# The GaN thickness of greatest thermal bow, inferred from curvature readings

## 1. The data and the question

A GaN film of thickness $h_f$ is grown by hydride vapour phase epitaxy on sapphire of thickness $h_s$ = 1 mm at $T_g$ = 1000 °C, and the pair is cooled to $T_0$ = 20 °C. Three such samples give the curvatures below. The readings are made up for this exercise and rounded as data are.

| Sample $i$ | Film thickness $h_i$ (mm) | Curvature $\kappa_i$ (m⁻¹) | Use |
|---|---|---|---|
| 1 | 0.100 | 0.683 | inversion |
| 2 | 1.50 | 1.06 | inversion |
| 3 | 0.50 | 1.51 | check |

The curvature $\kappa$ is counted positive when the GaN side is convex. Each curvature has a relative standard uncertainty $s_\kappa$ = 1.0 %, each film thickness has $s_h$ = 2.0 %, and the six errors are independent. The temperatures are taken as free of error, and so is $h_s$ until Section 8.

For small slopes, the bow of a disc of radius $r$, meaning the height of its centre above its rim, is $b=\kappa r^2/2$. At fixed radius the greatest bow therefore belongs to the greatest curvature. The problem is to infer from the readings the thermal mismatch strain and the stiffness ratio of the two layers, and from these the film thickness of greatest bow, each with its uncertainty.

> **Predict.** Sample 3 has the largest curvature. Write down the range of film thicknesses in which you expect the maximum, and keep it for Section 7.

## 2. From mismatch to curvature

The model rests on four premises, which set the range of validity of everything below.

1. Both layers are homogeneous and linearly elastic, with their $c$ axes along the plate normal. They are bonded without slip, cracking or plastic flow.
2. At $T_g$ the plate is flat and free of stress. At $T_0$ its temperature is uniform and no external load acts on it.
3. Linear plate theory applies: strains and slopes are small, normals stay straight, and the stress along the normal is zero. Edge effects and the stretching caused by deflection are left out, and the curvature is the same in all in-plane directions.
4. The three samples have the same material parameters.

With a threefold or sixfold axis along the normal, an elastic strain $\varepsilon$ that is equal in all in-plane directions produces an equal in-plane stress $\sigma$ and no shear. The condition of zero normal stress, $2C_{13}\varepsilon+C_{33}\varepsilon_{zz}=0$, fixes $\varepsilon_{zz}$. Inserting it in $\sigma=(C_{11}+C_{12})\varepsilon+C_{13}\varepsilon_{zz}$ gives

$$\sigma=M\varepsilon,\qquad M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}. \tag{1}$$

Call the biaxial moduli of film and substrate at $T_0$ $M_f$ and $M_s$. With the in-plane expansion coefficients $\alpha_f$ and $\alpha_s$, define the mismatch strain

$$e=\int_{T_0}^{T_g}(\alpha_s-\alpha_f)\,dT .$$

If the layers were separated after cooling, the film would be wider than the substrate by the fraction $e$.

Put $z=0$ at the interface, with the substrate in $-h_s<z<0$ and the film in $0<z<h_f$. Straight normals make the total strain linear in $z$. Measured from the stress-free state of the cold substrate it is $\varepsilon_0+\kappa z$, so that

$$\sigma(z)=\begin{cases}M_s(\varepsilon_0+\kappa z), & z<0,\\ M_f(\varepsilon_0+\kappa z-e), & z>0.\end{cases} \tag{2}$$

> **Predict.** Equation (2) holds two unknowns, $\varepsilon_0$ and $\kappa$. Which two conditions fix them, and will the two moduli enter separately?

An unloaded plate carries no net force and no net moment, so $\int\sigma\,dz=0$ and $\int\sigma z\,dz=0$ over the whole thickness. Both conditions can be divided by $M_s$, which leaves the moduli as a ratio. Introduce

$$x=\frac{h_f}{h_s},\qquad m=\frac{M_f}{M_s},\qquad k=\kappa h_s .$$

The two integrals then give

$$(1+mx)\,\varepsilon_0+\tfrac12(mx^2-1)\,k=mx\,e,$$

$$\tfrac12(mx^2-1)\,\varepsilon_0+\tfrac13(1+mx^3)\,k=\tfrac12mx^2e .$$

The determinant of this system is $D/12$, where

$$D=1+mp+m^2q,\qquad p=4x+6x^2+4x^3,\qquad q=x^4 .$$

Since $D$ is positive, the solution is unique, and Cramer's rule gives

$$\kappa=\frac{e}{h_s}\,\frac{6mx(1+x)}{D},\qquad \varepsilon_0=e\,\frac{mx(4+3x+mx^3)}{D}. \tag{3}$$

The curvature has the sign of $e$. The positive readings thus mean $e>0$: in the model, the substrate contracts more than the film.

## 3. Where the curvature peaks

> **Predict.** What does Eq. (3) give for a very thin film and for a very thick one? Can the curvature rise steadily with $h_f$?

For $x\to0$, Eq. (3) tends to the Stoney form $k=6emx$. For $x\to\infty$ it tends to $k=6e/(mx^2)$. The curvature vanishes in both limits and is positive between them, so it has a maximum.

Take equal moduli first. With $m=1$ the denominator is $D=(1+x)^4$, and

$$\kappa=\frac{6e\,h_fh_s}{(h_f+h_s)^3}. \tag{4}$$

The derivative of $x/(1+x)^3$ is $(1-2x)/(1+x)^4$. At fixed substrate thickness the maximum therefore lies at

$$h_f=\frac{h_s}{2},\qquad \kappa_{\max}=\frac89\,\frac{e}{h_s}\qquad(m=1). \tag{5}$$

> **Predict.** For general $m$, compare two cooled samples whose films differ by a thin slice at the free surface. What stress must that slice carry if the two curvatures are to agree?

A slice with zero stress adds neither force nor moment, so both balances stay satisfied with the same $\varepsilon_0$ and $\kappa$. The curvature should thus be stationary when the film surface is free of stress. Equations (2) and (3) give the elastic strain at that surface:

$$\varepsilon_{\rm top}=\varepsilon_0+kx-e=-\frac{e}{D}\,(1-3mx^2-2mx^3).$$

Differentiating Eq. (3) and factorising the numerator produces the same bracket:

$$\frac{\partial k}{\partial x}=\frac{6em}{D^2}\,(1+2x+mx^2)(1-3mx^2-2mx^3). \tag{6}$$

The first bracket in Eq. (6) is positive. The second falls steadily from 1 and crosses zero once, so there is a single maximum. Its position $x_*$ obeys

$$m\,x_*^2\,(3+2x_*)=1. \tag{7}$$

The film surface is compressed for $x<x_*$ and in tension for $x>x_*$. Equation (7) does not contain $e$, and its left side rises with both $m$ and $x_*$. A film softer than its substrate therefore peaks beyond $h_s/2$, and a stiffer film peaks before it.

To solve the cubic, put $y=x_*+\tfrac12$, which turns it into $4y^3-3y=2/m-1$. The identity $\cosh3\theta=4\cosh^3\theta-3\cosh\theta$ then gives, for $m\le1$,

$$x_*=\cosh\!\left[\tfrac13\operatorname{arcosh}\!\left(\frac2m-1\right)\right]-\frac12 . \tag{8}$$

For $m>1$, replace cosh and arcosh by cos and arccos. Eliminating $m$ with Eq. (7) gives $D=12(1+x_*)^3/[x_*(3+2x_*)^2]$ at the peak, and Eq. (3) becomes

$$h_*=x_*h_s,\qquad \kappa_{\max}=\frac{e}{h_s}\,\frac{3+2x_*}{2(1+x_*)^2}. \tag{9}$$

At $x_*=1/2$ this returns Eq. (5).

## 4. Trying equal moduli first

> **Predict.** If $m=1$, one reading is enough to fix $e$. How can a second reading test that assumption?

Both readings must return the same mismatch. Equation (4), solved as $e=\kappa h_s(1+x)^3/(6x)$, gives 0.152 % from sample 1 and 0.184 % from sample 2. The second value exceeds the first by 21 %. We therefore treat $m$ as a second unknown, and Section 6 measures its distance from 1 against its uncertainty.

## 5. Inverting two readings

> **Predict.** Which combination of two curvatures is free of $e$? Could two different positive values of $m$ fit it?

The curvature is proportional to $e$, so the ratio of two readings removes it. Let a subscript $i$ mean evaluation at $x_i=h_i/h_s$. Equation (3) gives

$$\rho\equiv\frac{\kappa_1\,x_2(1+x_2)}{\kappa_2\,x_1(1+x_1)}=\frac{1+mp_2+m^2q_2}{1+mp_1+m^2q_1}.$$

The quantity $\rho$ is known from the data. Clearing the denominator leaves a quadratic,

$$Am^2+Bm-(\rho-1)=0,\qquad A=q_2-\rho q_1,\qquad B=p_2-\rho p_1 .$$

If $1<\rho<q_2/q_1$, then $A$ is positive and the constant term is negative. The two roots are real and have a negative product, so one is positive and the other negative. A ratio of elastic moduli is positive, which selects

$$m=\frac{\sqrt{B^2+4(\rho-1)A}-B}{2A},\qquad e=\frac{\kappa_1h_sD_1}{6mx_1(1+x_1)}. \tag{10}$$

The readings give $\rho$ = 21.97, which lies between 1 and $q_2/q_1$ = 50625. The coefficients are $A$ = 5.060 and $B$ = 22.81. Equation (10) then yields

- the modulus ratio $m$ = 0.783,
- the mismatch strain $e$ = 0.180 %.

Dividing $e$ by $T_g-T_0$ gives the mean of $\alpha_s-\alpha_f$ over the cooling range, 1.84 × 10⁻⁶ K⁻¹.

> **Predict.** With this $m$, on which side of $h_s/2$ does the maximum lie?

The inferred $m$ is below 1, so the maximum lies beyond $h_s/2$. Equations (8) and (9) give $h_*$ = 0.557 mm and $\kappa_{\max}$ = 1.53 m⁻¹.

## 6. How the errors carry through

Errors are propagated to first order, and $\delta\ln u=\delta u/u$ denotes the relative error of a quantity $u$. Two logarithmic sensitivities follow from Eqs. (3) and (6):

$$S=\frac{\partial\ln k}{\partial\ln m}=1-\frac{mp+2m^2q}{D}=\frac{1-m^2x^4}{D},$$

$$G=\frac{\partial\ln k}{\partial\ln x}=\frac{(1+2x+mx^2)(1-3mx^2-2mx^3)}{(1+x)D}.$$

The inferred parameters reproduce both readings, whatever errors those contain. At fixed $h_s$, the changes in data and parameters are therefore linked by

$$\delta\ln e+S_i\,\delta\ln m=w_i,\qquad w_i=\delta\ln\kappa_i-G_i\,\delta\ln h_i . \tag{11}$$

The combination $w_i$ collects both errors of sample $i$. Because they are independent, its variance is $s_i^2=s_\kappa^2+G_i^2s_h^2$. At the inferred $m$ the values are:

| Sample | $S_i$ | $G_i$ | $s_i$ (%) |
|---|---|---|---|
| 1 | 0.733 | 0.785 | 1.86 |
| 2 | -0.070 | -0.737 | 1.78 |
| 3 | 0.231 | 0.076 | 1.01 |

> **Predict.** Would two very thin films determine $m$ well, provided their curvatures were measured with the same relative uncertainty?

Subtracting Eq. (11) for sample 2 from that for sample 1, and substituting back, gives

$$\delta\ln m=\frac{w_1-w_2}{S_1-S_2},\qquad \delta\ln e=\frac{S_1w_2-S_2w_1}{S_1-S_2}. \tag{12}$$

For two very thin films both sensitivities tend to 1 and the denominator tends to zero, so the uncertainty of $m$ grows without bound. This agrees with the Stoney form, which contains the product $em$ and cannot separate its factors. A useful pair needs well separated values of $S$.

The errors $w_1$ and $w_2$ are independent, so the relative standard uncertainties are

$$s_m=\frac{\sqrt{s_1^2+s_2^2}}{|S_1-S_2|},\qquad s_e=\frac{\sqrt{S_2^2s_1^2+S_1^2s_2^2}}{|S_1-S_2|}. \tag{13}$$

They come to $s_m$ = 3.2 % and $s_e$ = 1.6 %. The inferred $\ln m$ lies 7.6 standard uncertainties below zero, so within the model the data reject equal moduli.

In $\delta\ln e$, sample 2 has the weight 0.91 and sample 1 the weight 0.09. The thick film thus decides most of the mismatch, because its curvature responds weakly to $m$. Had samples 3 and 2 been paired, Eq. (13) at the same $m$ would give the larger value $s_m$ = 6.8 %, although sample 3 has the smallest $s_i$ of the three.

Both lines of Eq. (12) contain the same two errors, so the inferred parameters are correlated. Averaging the product of the two lines gives the correlation coefficient

$$c_{me}=-\frac{S_2s_1^2+S_1s_2^2}{(S_1-S_2)^2\,s_ms_e},$$

which equals −0.62.

> **Predict.** Is the relative uncertainty of $h_*$ larger or smaller than that of $m$? Is that of $\kappa_{\max}$ larger or smaller than that of $e$?

For the position, take the logarithmic differential of Eq. (7):

$$\delta\ln m+\left(2+\frac{2x_*}{3+2x_*}\right)\delta\ln x_*=0 .$$

Solving for the change in position gives

$$\delta\ln x_*=-\gamma\,\delta\ln m,\qquad \gamma=\frac13+\frac{1}{6(1+x_*)}. \tag{14}$$

For any positive $x_*$, the factor $\gamma$ lies between 1/3 and 1/2. The relative uncertainty of $h_*$ is therefore less than half that of $m$. Here $\gamma$ = 0.440, and $\gamma s_m$ = 1.4 %.

For the height, consider first the curvature predicted at any fixed $x$. Its relative error is $\delta\ln e+S\,\delta\ln m$, which Eq. (12) turns into

$$\delta\ln\kappa=\lambda w_1+(1-\lambda)w_2,\qquad \lambda=\frac{S-S_2}{S_1-S_2}. \tag{15}$$

A shift of the peak position does not change its height to first order, because $G=0$ there. Equation (15) therefore applies to $\kappa_{\max}$, with the sensitivity at the peak,

$$S_*=\frac{x_*(2+x_*)}{3(1+x_*)^2}.$$

This gives $S_*$ = 0.196 and $\lambda$ = 0.331. The relative uncertainty of $\kappa_{\max}$ is $\sqrt{\lambda^2s_1^2+(1-\lambda)^2s_2^2}$ = 1.3 %, which is smaller than $s_e$. The reduction comes from the negative correlation: an overestimate of $e$ tends to come with an underestimate of $m$, and since $S_*$ is positive the two act on the peak height in opposite directions.

## 7. The reading that was held back

Sample 3 played no part in the inversion, so it can test the model. At its thickness Eq. (3) predicts $\kappa_{\rm pred}$ = 1.522 m⁻¹, against the reading of 1.51 m⁻¹.

> **Predict.** Should the difference be judged against $s_\kappa$ alone?

The prediction carries the errors of samples 1 and 2 through Eq. (15), and it also carries the thickness error of sample 3. The residual $\Delta=\ln(\kappa_3/\kappa_{\rm pred})$ thus has the error $w_3-\lambda_3w_1-(1-\lambda_3)w_2$, with $\lambda_3$ = 0.374. Its variance is

$$s_\Delta^2=s_3^2+\lambda_3^2s_1^2+(1-\lambda_3)^2s_2^2 .$$

The residual is $\Delta$ = −0.81 % and its uncertainty is $s_\Delta$ = 1.7 %. It lies within one standard uncertainty of zero, so the third reading is consistent with the model.

The model curve, fixed by samples 1 and 2 on its flanks, passes close to sample 3 just before its broad maximum at $h_*$ = 0.557 mm. It is the curvature of Eq. (3) plotted against film thickness for $h_s$ = 1 mm, $m$ = 0.783 and $e$ = 0.180 %. The two equal-moduli curves of Eq. (4), one adjusted to sample 1 and the other to sample 2, peak at $h_s/2$, and each misses the other two readings.

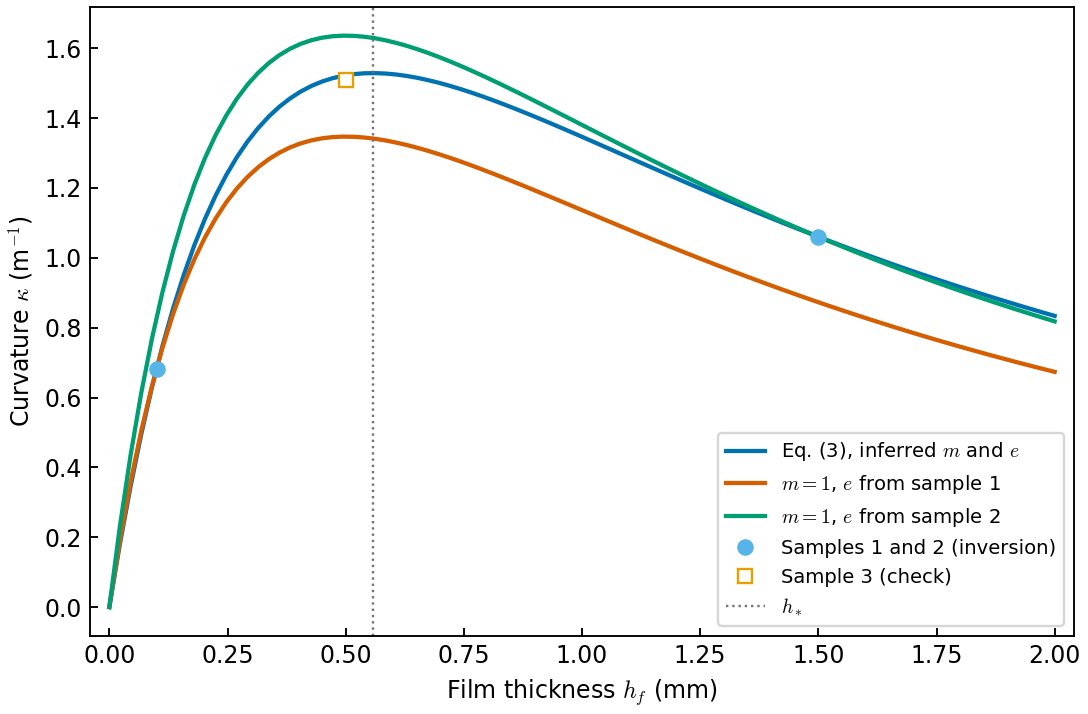

Now return to the range you wrote down in Section 1. Solving Eq. (3) for $\kappa=(1-s_\kappa)\kappa_{\max}$ shows that the curvature stays within one reading uncertainty of its maximum for all film thicknesses from 0.47 mm to 0.66 mm. The thickness of sample 3 lies in this interval, so its predicted curvature $\kappa_{\rm pred}$ differs from $\kappa_{\max}$ by less than the uncertainty of a reading. Half the width of the interval is 12 times the standard uncertainty of the inferred $h_*$. Under the four premises, the two samples on the flanks locate the peak more closely than this interval does.

## 8. Errors that all samples share

> **Predict.** Suppose that every curvature is too large by the same factor. Which of $m$, $e$, $h_*$ and $\kappa_{\max}$ change?

The factor cancels in $\rho$, so $m$ and $h_*$ are unchanged. By Eqs. (9) and (10), $e$ and $\kappa_{\max}$ are multiplied by it. The residual of sample 3 is unchanged as well, so the check cannot reveal this error.

A similar cancellation occurs if premise 2 is relaxed and the film acquires during growth an extra stress-free strain $e_g$, uniform through its thickness and equal in all samples. Equation (2) then holds with $e+e_g$ in place of $e$. The inferred $m$ and $h_*$ stand, but the readings determine the sum $e+e_g$, and the difference of expansion coefficients no longer follows from them.

> **Predict.** Suppose instead that the value used for $h_s$ is wrong by a small fraction. Is $h_*=x_*h_s$ wrong by the same fraction?

An error in $h_s$ changes both $k_i=\kappa_ih_s$ and $x_i=h_i/h_s$, which adds $(1+G_i)\,\delta\ln h_s$ to each $w_i$. Equations (12) and (14) then give

$$\delta\ln h_*=\left[1-\gamma\,\frac{G_1-G_2}{S_1-S_2}\right]\delta\ln h_s .$$

The bracket equals 0.17. An overestimate of $h_s$ raises the inferred $m$ and so lowers $x_*$, which cancels most of the direct effect on $h_*$.

## 9. The stress scale and the result

> **Predict.** Can the three curvatures give the stress in the film in pascals?

Multiplying both moduli by the same factor leaves Eq. (3) unchanged and multiplies every stress by that factor. One modulus must therefore come from elsewhere. Compiled values for sapphire are $C_{11}$ = 497.4 GPa (Liu 2023) and $C_{12}$ = 162.8 GPa, $C_{13}$ = 116 GPa and $C_{33}$ = 500.9 GPa (Oses 2018). Their temperature is not stated, and we assume that they hold at $T_0$.

Equation (1) gives $M_s$ = 606 GPa. The model film then has $M_f=mM_s$ = 475 GPa, with an uncertainty of 15 GPa from the readings alone.

At the thickness of greatest bow the film stress vanishes at the free surface, and by Eq. (2) it has the slope $M_f\kappa_{\max}$. Hence

$$\sigma(z)=-M_f\,\kappa_{\max}\,(h_*-z),\qquad 0<z\le h_* .$$

The film is compressed everywhere below its surface, and its stress at the interface is −404 MPa.

The inferred values, which belong to the model and the made-up readings, are collected here with their standard uncertainties.

| Quantity | Inferred value |
|---|---|
| Modulus ratio $m$ | 0.783 ± 0.025 |
| Mismatch strain $e$ | (0.180 ± 0.003) % |
| Film thickness of greatest bow $h_*$ | (0.557 ± 0.008) mm |
| Greatest curvature $\kappa_{\max}$ | (1.53 ± 0.02) m⁻¹ |
| Greatest bow of a disc of radius 10 mm | (0.076 ± 0.001) mm |

The inferred thickness of greatest bow exceeds the equal-moduli value $h_s/2$ by 11 %.